# The Pauli potential in terms of Kohn–Sham orbitals

## Premises and conventions

Hartree atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$) until the last section, which restores $\hbar$ and $m_e$. An even number $N$ of non-interacting electrons moves in a smooth, real, spin-independent local potential $v_s(\mathbf r)$. The spatial orbitals $\varphi_i$ are real, orthonormal and twice continuously differentiable, and they satisfy

$$
-\tfrac12\nabla^2\varphi_i+v_s\varphi_i=\varepsilon_i\varphi_i .
\tag{1}
$$

The $N/2$ lowest orbitals have occupation $f_i=2$, and the next level lies above them, so the ground state is a single closed-shell determinant. Sums over $i$ and $j$ run over the occupied orbitals. The highest occupied level is $\varepsilon_{\rm H}$. The density and the positive kinetic-energy density are

$$
n=\sum_i f_i\varphi_i^2,\qquad
\tau=\tfrac12\sum_i f_i|\nabla\varphi_i|^2 ,
\tag{2}
$$

with $n>0$ at every point considered.

The non-interacting kinetic energy $T_s[n]$ is the lowest expectation value of the kinetic-energy operator $\hat T$ among normalised antisymmetric $N$-electron wavefunctions with density $n$. The von Weizsäcker functional and the Pauli kinetic energy are

$$
T_W[n]=\int\tau_W\,d^3r,\qquad
\tau_W=\frac{|\nabla n|^2}{8n},\qquad
T_P[n]=T_s[n]-T_W[n].
\tag{3}
$$

Two further premises enter:

1. $T_s$ and $T_W$ have functional derivatives at $n$ for variations that conserve $N$, including the variation produced by uniform scaling.
2. For a finite system, $n$ and its derivatives decay so fast that the surface terms at infinity vanish. For a periodic system, the surface terms on opposite faces of the cell cancel for periodic variations.

The Pauli potential is $v_P=\delta T_P/\delta n$. Variations that conserve $N$ determine it up to an additive constant, which is fixed below.

## Step 1: the derivative of $T_s$

Let $E$ be the ground-state energy of the $N$ electrons in $v_s$. The variational principle gives, for every wavefunction $\Psi$ with density $n'$,

$$
\langle\Psi|\hat T|\Psi\rangle+\int v_s n'\,d^3r\ge E .
$$

Taking the lowest kinetic energy at fixed $n'$ yields

$$
T_s[n']+\int v_s n'\,d^3r\ge E .
\tag{4}
$$

For $n'=n$ the ground-state determinant attains equality. Its kinetic energy is therefore $T_s[n]$, and integration by parts in each orbital's kinetic energy gives $T_s[n]=\int\tau\,d^3r$.

Now set $n'=n+\epsilon\eta$ with $\int\eta\,d^3r=0$. The left side of (4) has a minimum at $\epsilon=0$. Since $\epsilon$ may have either sign, its first derivative vanishes:

$$
\int\left(\frac{\delta T_s}{\delta n}+v_s\right)\eta\,d^3r=0 .
$$

This holds for every admissible $\eta$ with zero integral, so the bracket is a constant $\mu$:

$$
\frac{\delta T_s}{\delta n}=\mu-v_s .
\tag{5}
$$

The additive constant is fixed by the convention $\mu=\varepsilon_{\rm H}$. This is the smallest $\mu$ for which $\mu-\varepsilon_i\ge0$ for all occupied orbitals.

## Step 2: the derivative of $T_W$

The first-order change of $T_W$ under $n\to n+\epsilon\eta$ is

$$
\left.\frac{dT_W}{d\epsilon}\right|_{0}
=\int\left(\frac{\nabla n\cdot\nabla\eta}{4n}
-\frac{|\nabla n|^2}{8n^2}\eta\right)d^3r .
$$

Integration by parts moves the gradient from $\eta$ to its coefficient. The derivative, denoted $v_W$, is therefore

$$
\begin{aligned}
v_W&=-\nabla\cdot\left(\frac{\nabla n}{4n}\right)-\frac{|\nabla n|^2}{8n^2}\\
&=-\frac{\nabla^2n}{4n}+\frac{|\nabla n|^2}{4n^2}-\frac{|\nabla n|^2}{8n^2}\\
&=\frac{|\nabla n|^2}{8n^2}-\frac{\nabla^2n}{4n}.
\end{aligned}
\tag{6}
$$

With $u=\sqrt n$ one has $\nabla n=2u\nabla u$ and $\nabla^2n=2|\nabla u|^2+2u\nabla^2u$. Insertion into (6) gives

$$
v_W=\frac{|\nabla u|^2}{2u^2}-\frac{|\nabla u|^2}{2u^2}-\frac{\nabla^2u}{2u}
=-\frac{\nabla^2\sqrt n}{2\sqrt n}.
\tag{7}
$$

Subtracting (6) from (5) gives the Pauli potential in terms of the potential and the density:

$$
v_P=\varepsilon_{\rm H}-v_s-v_W .
\tag{8}
$$

Multiplication of (8) by $\sqrt n$ and use of (7) turns it into an equation for one function,

$$
\left(-\tfrac12\nabla^2+v_s+v_P\right)\sqrt n=\varepsilon_{\rm H}\sqrt n .
\tag{9}
$$

Thus $v_P$ is the potential that must be added to $v_s$ for $\sqrt n$ to satisfy a one-particle equation with eigenvalue $\varepsilon_{\rm H}$.

## Step 3: eliminating $v_s$

Multiply (1) by $f_i\varphi_i$ and sum over the occupied orbitals:

$$
-\tfrac12\sum_i f_i\varphi_i\nabla^2\varphi_i+v_s n
=\sum_i f_i\varepsilon_i\varphi_i^2 .
\tag{10}
$$

The product rule gives $\nabla^2(\varphi_i^2)=2|\nabla\varphi_i|^2+2\varphi_i\nabla^2\varphi_i$. After multiplication by $f_i/4$ and summation,

$$
\tfrac12\sum_i f_i\varphi_i\nabla^2\varphi_i
=\tfrac14\nabla^2n-\tau .
\tag{11}
$$

Equations (10) and (11) determine the potential from the occupied orbitals and their eigenvalues:

$$
v_s=\frac1n\sum_i f_i\varepsilon_i\varphi_i^2
+\frac{\nabla^2n}{4n}-\frac{\tau}{n}.
\tag{12}
$$

Insert (12) and (6) into (8), and write $\varepsilon_{\rm H}=n^{-1}\sum_i f_i\varepsilon_{\rm H}\varphi_i^2$:

$$
v_P=\frac1n\sum_i f_i(\varepsilon_{\rm H}-\varepsilon_i)\varphi_i^2
-\frac{\nabla^2n}{4n}+\frac{\tau}{n}
-\frac{|\nabla n|^2}{8n^2}+\frac{\nabla^2n}{4n}.
$$

The Laplacian terms cancel, and $|\nabla n|^2/(8n^2)=\tau_W/n$. The result is

$$
\boxed{\;
v_P=\frac{\tau-\tau_W}{n}
+\frac1n\sum_i f_i(\varepsilon_{\rm H}-\varepsilon_i)\varphi_i^2
\;}
\tag{13}
$$

## Step 4: positivity

Since $\nabla n=2\sum_i f_i\varphi_i\nabla\varphi_i$, definition (3) gives

$$
\tau_W=\frac{1}{2n}\left|\sum_i f_i\varphi_i\nabla\varphi_i\right|^2 .
$$

Bring $\tau$ to the same denominator by inserting $n=\sum_j f_j\varphi_j^2$:

$$
\tau-\tau_W=\frac1{2n}\sum_{ij}f_if_j
\left(\varphi_i^2|\nabla\varphi_j|^2
-\varphi_i\varphi_j\nabla\varphi_i\cdot\nabla\varphi_j\right).
\tag{14}
$$

The first term in the bracket can be symmetrised in $i$ and $j$, because the prefactor $f_if_j$ is symmetric:

$$
\sum_{ij}f_if_j\varphi_i^2|\nabla\varphi_j|^2
=\tfrac12\sum_{ij}f_if_j\left(\varphi_i^2|\nabla\varphi_j|^2
+\varphi_j^2|\nabla\varphi_i|^2\right).
$$

The bracket in (14) then becomes half of a complete square, so that

$$
\tau-\tau_W=\frac1{4n}\sum_{ij}f_if_j
\left|\varphi_i\nabla\varphi_j-\varphi_j\nabla\varphi_i\right|^2\ge0 .
\tag{15}
$$

The double sum counts each pair $i\ne j$ twice, and its diagonal terms vanish. The second term of (13) is non-negative because $f_i>0$ and $\varepsilon_i\le\varepsilon_{\rm H}$. Hence

$$
v_P(\mathbf r)\ge0
\tag{16}
$$

at every point with $n>0$. Integration of (15) also gives $T_P\ge0$.

For $N=2$ there is one occupied orbital. The double sum in (15) then consists of a vanishing diagonal term, and $\varepsilon_{\rm H}-\varepsilon_1=0$. Both parts of (13) vanish, so $v_P=0$.

## Step 5: the energy from the potential

For a finite system define the uniformly scaled density

$$
n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r),\qquad \lambda>0,
$$

which has the same electron number as $n$. The map

$$
\Psi_\lambda(\mathbf r_1,\ldots,\mathbf r_N)
=\lambda^{3N/2}\Psi(\lambda\mathbf r_1,\ldots,\lambda\mathbf r_N),
$$

with spin variables unchanged, pairs the wavefunctions of density $n$ one to one with those of density $n_\lambda$. It multiplies each kinetic energy by $\lambda^2$. The minima therefore satisfy $T_s[n_\lambda]=\lambda^2T_s[n]$.

For $T_W$, the scaled gradient is $\lambda^4(\nabla n)(\lambda\mathbf r)$. The integrand carries the factor $\lambda^{8-3}=\lambda^5$, and the change of variables contributes $\lambda^{-3}$. Thus $T_W[n_\lambda]=\lambda^2T_W[n]$, and by subtraction

$$
T_P[n_\lambda]=\lambda^2T_P[n].
\tag{17}
$$

At $\lambda=1$ the density changes at the rate

$$
\left.\frac{\partial n_\lambda}{\partial\lambda}\right|_{1}
=3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf r n).
\tag{18}
$$

Differentiate (17) at $\lambda=1$. The right side gives $2T_P$, and the chain rule for functionals gives the left side, so

$$
\boxed{\;
T_P[n]=\tfrac12\int v_P\,(3n+\mathbf r\cdot\nabla n)\,d^3r
\;}
\tag{19}
$$

Adding a constant $C$ to $v_P$ changes the right side by $\tfrac12C\int\nabla\cdot(\mathbf r n)\,d^3r$, which is zero for a decaying density. The energy is therefore independent of the convention chosen for $\mu$.

## An analytic check: eight electrons in a harmonic well

Take $v_s=r^2/2$ and $N=8$. With $g=\pi^{-3/2}e^{-r^2}$, the occupied orbitals are

$$
\varphi_0=\sqrt g,\qquad
\varphi_a=\sqrt2\,a\sqrt g\quad(a=x,y,z),
$$

with eigenvalues $3/2$ and $5/2$. The next level is $7/2$, so the shell is closed and $\varepsilon_{\rm H}=5/2$. Summing the squared orbitals gives

$$
n=2g(1+2r^2),\qquad
\frac{dn}{dr}=4gr(1-2r^2).
$$

The squared gradients are $|\nabla\varphi_0|^2=r^2g$ and $|\nabla\varphi_a|^2=2g(1-2a^2+a^2r^2)$. Their sum gives

$$
\tau=g(6-3r^2+2r^4),\qquad
\tau_W=\frac{g\,r^2(1-2r^2)^2}{1+2r^2}.
$$

On the common denominator, the terms in $r^4$ and $r^6$ cancel in the difference:

$$
\tau-\tau_W=\frac{g(6+8r^2)}{1+2r^2},\qquad
\frac{\tau-\tau_W}{n}=\frac{3+4r^2}{(1+2r^2)^2}.
$$

The lowest orbital lies one unit below $\varepsilon_{\rm H}$. Its contribution to the second term of (13) is $2g/n=1/(1+2r^2)$. Therefore

$$
v_P=\frac{3+4r^2}{(1+2r^2)^2}+\frac1{1+2r^2}
=\frac{4+6r^2}{(1+2r^2)^2}>0 .
\tag{20}
$$

Equation (8) gives the same function. At the origin, for instance, $\sqrt n$ is proportional to $1+r^2/2$ through second order. Its Laplacian divided by its value is 3, hence $v_W=-3/2$ and $v_P=5/2+3/2=4$, in agreement with (20).

The Pauli potential is highest at the centre of the well and falls steadily outwards, with its kinetic part above its level part at every distance shown. The curves are $v_P$ from (20) and its two parts, $(\tau-\tau_W)/n$ and $1/(1+2r^2)$, as functions of $r$ for $N=8$ and $v_s=r^2/2$.

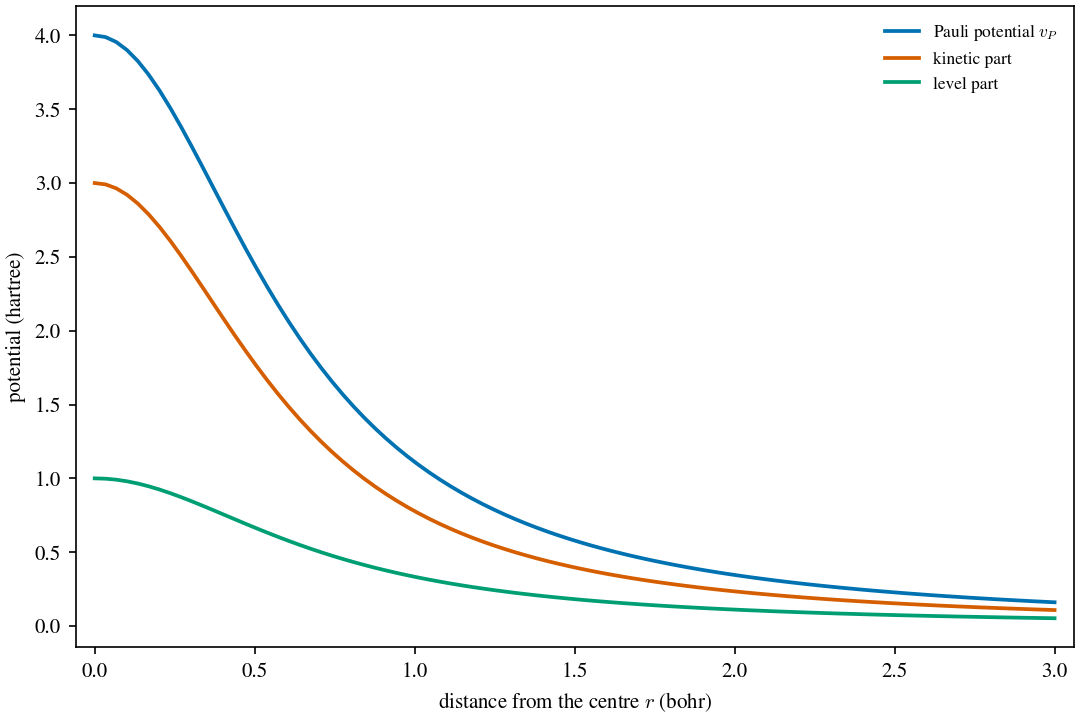

The energy relation can be checked with the same density. Integration of $\tau-\tau_W$ gives $T_P=$ 4.6886 hartree. The right side of (19), with (20) inserted, gives 4.6886 hartree.

## Numerical illustration: a uniform gas as a model of a metal line

Consider a uniform electron gas with $v_s=0$ in a periodic cube of volume $V$ and side $L$. All wavevectors up to $k_F$ are doubly occupied, and $L\to\infty$ at fixed density. For a pair $\pm\mathbf k\ne0$ the real orbitals are

$$
\sqrt{2/V}\,\cos(\mathbf k\cdot\mathbf r),\qquad
\sqrt{2/V}\,\sin(\mathbf k\cdot\mathbf r).
$$

Their squares add up to $2/V$, and their squared gradients add up to $2k^2/V$. Both sums are independent of position. The density is therefore uniform, and $\tau_W=0$. In the limit of a large cube,

$$
n=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{3\pi^2},\qquad
\frac{\tau}{n}
=\frac{\int_0^{k_F}\tfrac12k^4\,dk}{\int_0^{k_F}k^2\,dk}
=\frac{3k_F^2}{10}.
\tag{21}
$$

With $\varepsilon_{\rm H}=k_F^2/2$, the level term in (13) is the mean distance of the occupied levels from the highest one, $k_F^2/2-3k_F^2/10=k_F^2/5$. The two parts add up to

$$
v_P=\frac{3k_F^2}{10}+\frac{k_F^2}{5}=\frac{k_F^2}{2}.
\tag{22}
$$

The derivative of the kinetic-energy density with respect to a uniform density confirms the constant. From $\tau=\tfrac3{10}(3\pi^2)^{2/3}n^{5/3}$ one obtains $d\tau/dn=\tfrac12(3\pi^2n)^{2/3}=k_F^2/2$.

Relation (19) does not carry over to the periodic cube with $L$ held fixed, because $n_\lambda$ belongs to a cube of side $L/\lambda$. Setting $\nabla n=0$ in its integrand would give $\tfrac34k_F^2n$ per volume, which is $5/2$ times the value $\tfrac3{10}k_F^2n$ from (21).

For the conduction electrons of a model metal line, assume a density of 8 × 10²² cm$^{-3}$. In ordinary units,

$$
k_F=(3\pi^2n)^{1/3},\qquad
v_P=\frac{\hbar^2k_F^2}{2m_e}.
$$

The Fermi wavevector is 13.3 nm$^{-1}$. The two parts of the Pauli potential and their sum are:

| Quantity | Formula | Value (eV) |
|---|---|---|
| Kinetic part, $(\tau-\tau_W)/n$ | $3\hbar^2k_F^2/(10m_e)$ | 4.06 |
| Level part | $\hbar^2k_F^2/(5m_e)$ | 2.71 |
| Pauli potential $v_P$ | $\hbar^2k_F^2/(2m_e)$ | 6.77 |

Since $\tau_W=0$, the kinetic part is also the Pauli kinetic energy per electron. The model line thus has a constant, positive Pauli potential of 6.77 eV, of which three fifths come from the kinetic part and two fifths from the level part.